Dear Clara,

The threshold of your short-channel cell settles where electron and hole injection into the floating gate cancel. My question is how that settled threshold responds when one condition is changed. The drain coupling is $a_D$ = 0.15, so the drain enters in more than one place, and raising its voltage can move the threshold either way.

## The cell and the question

During the soak, the control gate is held at $V_{CG}$ = 0.5 V and the drain at $V_D$ = 5 V. The threshold is then read at a drain voltage $V_R$ = 1 V. Source and body are grounded throughout. I treat a model cell with an assumed gate coupling $a$ = 0.6 and an assumed floating-gate threshold $V_{TF}$ = 1 V. The latter is the floating-gate potential at which the read current reaches its criterion, and I take it to be independent of $V_R$.

Starting from this baseline each time, what happens to the settled threshold if

1. the soak gate voltage rises by 0.5 V;
2. the read drain voltage rises by 0.5 V;
3. the soak drain voltage rises by 0.5 V;
4. hole injection becomes stronger by a factor of 10 at every floating-gate potential;
5. the drain-to-floating-gate capacitance is halved, with the other capacitances fixed;
6. both injection currents become weaker by a factor of 10?

## Where the threshold settles

Let $Q$ be the floating-gate charge and $C_T$ the total capacitance of the floating gate. The capacitances are constant and the same in soak and read. With $a=C_G/C_T$ and $a_D=C_D/C_T$, the soak potential is

$$V_{FG}=aV_{CG}+a_DV_D+\frac{Q}{C_T}.$$

I count both $I_e$ and $I_h$ as positive magnitudes. Electrons lower $Q$ and holes raise it, so at fixed terminal voltages

$$C_T\frac{dV_{FG}}{dt}=-(I_e-I_h).$$

The currents cancel at $V_{FG}=V^*$. For a small displacement $x=V_{FG}-V^*$, the right-hand side is $-Gx$, where $G=d(I_e-I_h)/dV_{FG}$ at $V^*$. The displacement decays if $G>0$, which is the stability condition.

At balance the stored charge obeys

$$\frac{Q}{C_T}=V^*-aV_{CG}-a_DV_D.$$

This charge is kept until the read. The threshold $V_T$ is the control-gate voltage that brings the floating gate to $V_{TF}$:

$$aV_T+a_DV_R+\frac{Q}{C_T}=V_{TF}.$$

Eliminating $Q$ gives

$$V_T=V_{CG}+\frac{V_{TF}-V^*+a_D(V_D-V_R)}{a}.$$

The initial charge has dropped out. What remains to be specified is how $V^*$ depends on the injection conditions.

## A model for the balance point

I assume that electron injection grows and hole injection falls exponentially with floating-gate potential:

$$I_e=I_0\,e^{(V_{FG}-V_0)/s_e},$$

$$I_h=\rho I_0\,e^{-(V_{FG}-V_0)/s_h}\,e^{(V_D-V_{D0})/u}.$$

Here $V_{D0}$ is the baseline soak drain voltage, and $\rho$ measures the strength of hole injection, with $\rho=1$ at baseline. The assumed parameters are $V_0$ = 1.4 V, $s_e$ = 0.2 V, $s_h$ = 0.3 V and $u$ = 0.6 V. The last one states how quickly a higher drain voltage favours holes over electrons at fixed $V_{FG}$.

Setting the currents equal and taking logarithms gives

$$V^*=V_0+s\left[\ln\rho+\frac{V_D-V_{D0}}{u}\right],\qquad s=\frac{s_es_h}{s_e+s_h}.$$

The balance point therefore moves with the drain voltage at the rate $k=dV^*/dV_D=s/u$. In this model $s$ = 0.120 V and $k$ = 0.200.

Since $I_e$ rises and $I_h$ falls with $V_{FG}$, their difference has one zero and a positive slope there. The cell converges to it from either side.

## Prediction by reasoning

**1. Higher soak gate voltage: the threshold rises by the same amount.** The gate lifts the floating gate by $a$ times its own step. Electrons then outnumber holes until negative charge has cancelled that lift. At read, the control gate must make good the same lost potential through the same coupling $a$. The two factors cancel.

**2. Higher read drain voltage: the threshold falls.** The stored charge is unchanged, but the drain now supplies more of the potential needed to reach $V_{TF}$. The control gate supplies less. The size is the step multiplied by the ratio $a_D/a$.

**3. Higher soak drain voltage: two effects oppose each other.** Through its capacitance, the drain lifts the floating gate and draws in extra electrons, which raises the threshold. It also strengthens hole injection, which moves $V^*$ upward and leaves less negative charge, so the threshold falls. The first effect is proportional to $a_D$, the second to $k$. Here $k$ is the larger, so the net shift is downward. Keeping $V^*$ fixed would give the wrong sign.

**4. Stronger hole injection: the threshold falls.** More holes leave the floating gate more positive, until its higher potential has raised the electron current and reduced the hole current enough to restore balance. Because both currents respond exponentially, the shift follows the logarithm of the factor.

**5. Smaller drain capacitance: the threshold falls.** Between soak and threshold read, the voltage from floating gate to drain drops from $V_D-V^*$ to $V_R-V_{TF}$. Through $C_D$, this drop pulls the floating gate down relative to the soak, and the control gate must compensate with a higher voltage. Halving $C_D$ removes half of that compensation. Simply halving $a_D$ in the formula would miss the accompanying change in $C_T$, and hence in $a$.

**6. Both currents weaker: the settled threshold stays put.** A common factor cancels from $I_e=I_h$. It changes the rate of approach, so the same journey takes longer by that factor.

## Prediction by calculation

The baseline threshold is $V_T$ = 0.833 V. For a voltage step $\delta$, the first three shifts follow directly from the formula:

$$\Delta V_T^{(1)}=\delta,\qquad \Delta V_T^{(2)}=-\frac{a_D}{a}\delta,\qquad \Delta V_T^{(3)}=\frac{a_D-k}{a}\delta.$$

In the third case, the capacitive part alone is 125 mV and the part from the moving balance point is −167 mV.

For a hole-injection factor $g$, the balance point rises by $s\ln g$, so

$$\Delta V_T^{(4)}=-\frac{s\ln g}{a}.$$

For the fifth change, I multiply the threshold formula by $C_G=aC_T$:

$$C_G(V_T-V_{CG})=C_T(V_{TF}-V^*)+C_D(V_D-V_R).$$

When $C_D$ changes by $\Delta C_D$, so does $C_T$. The injection laws depend on $V_{FG}$ and $V_D$, hence $V^*$ stays fixed. With $\Delta C_D=-C_D/2$,

$$\Delta V_T^{(5)}=-\frac{a_D}{2a}\left(V_{TF}-V^*+V_D-V_R\right),$$

where $a$ and $a_D$ are the baseline couplings. Halving $a_D$ at fixed $a$ would instead have given −500 mV.

The results are:

| Change | Shift of threshold (mV) | New threshold (V) |
|---|---:|---:|
| 1. Soak gate up | 500 | 1.33 |
| 2. Read drain up | −125 | 0.708 |
| 3. Soak drain up | −41.7 | 0.792 |
| 4. Hole injection stronger | −461 | 0.373 |
| 5. Drain capacitance halved | −450 | 0.383 |
| 6. Both currents weaker | 0 | 0.833 |

For the sixth change, the time can be calculated too. At the baseline terminal voltages, the currents at displacement $x$ are $I_0e^{x/s_e}$ and $I_0e^{-x/s_h}$. Moving from $x_0$ to a smaller positive $x_1$ takes

$$t=\frac{C_T}{I_0}\int_{x_1}^{x_0}\frac{dx}{e^{x/s_e}-e^{-x/s_h}}.$$

At fixed terminal voltages, a threshold lying $d$ below its settled value corresponds to $x=ad$. Take a cell that starts 1 V below and count the time until it is 0.05 V below. With an assumed baseline ratio $I_0/C_T$ = 1 V/ms, this takes 0.275 ms. After both currents have been weakened by the factor of 10, it takes 2.75 ms. The table entry of zero refers to the settled state, so the soak must be lengthened by the same factor to reach the same distance from it.

## Separating the two roles of the drain

Changes 2 and 3 together let you separate capacitance from injection. Define the slopes $S_R=dV_T/dV_R$ and $S_D=dV_T/dV_D$, each taken with the other drain voltage fixed. Then

$$S_R=-\frac{a_D}{a},\qquad S_D=\frac{a_D-k}{a},\qquad S_R+S_D=-\frac{k}{a}.$$

For the model cell, $S_R$ is −250 mV/V and $S_D$ is −83.3 mV/V. Their sum is −333 mV/V, from which the capacitive contribution of the drain has vanished. Dividing the sum by $S_R$ gives $k/a_D$ without needing $a$.

That ratio decides the sign you asked the cell to reveal: above one, a higher soak drain voltage lowers the settled threshold; below one, it raises it. At $a_D=k$ the two effects cancel, and the settled threshold no longer depends on the soak drain voltage within this model.

Drain coupling $a_D$ is varied in the plot, with $a$ = 0.6 and $k$ = 0.200 held fixed, to show the slope $S_D$ and its two parts. The capacitive part grows with $a_D$ while the injection part stays constant, so their sum crosses zero at $a_D=k$. Your cell, at $a_D$ = 0.15, lies to the left of the crossing, where a higher soak drain voltage lowers the threshold.

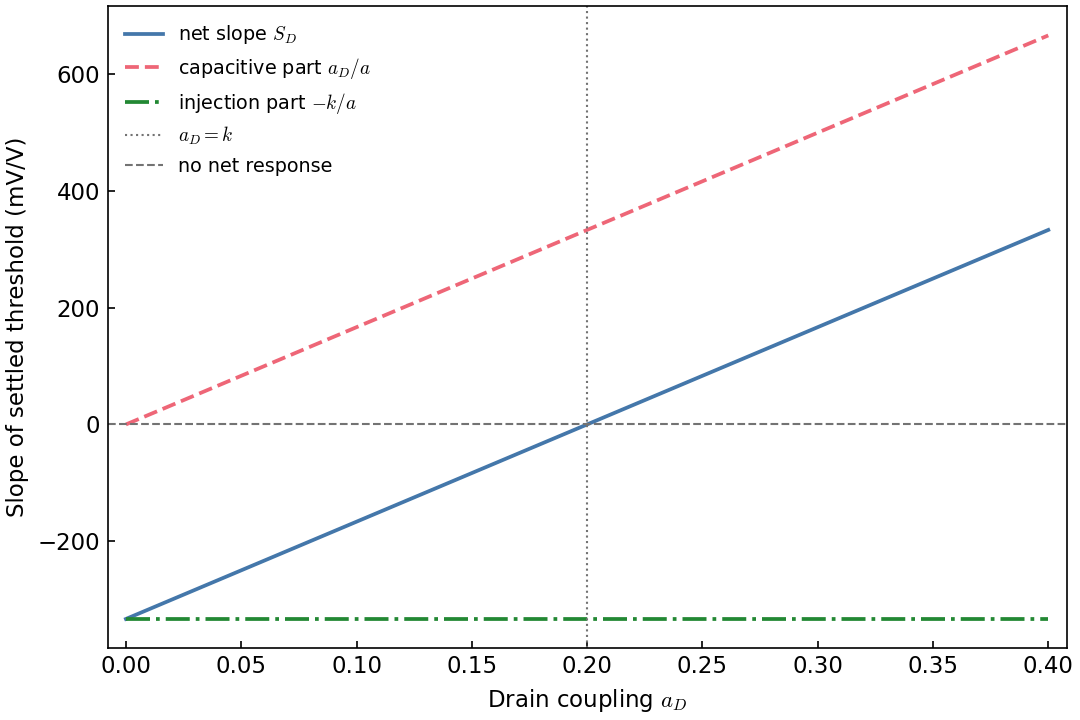

Yours,
Martin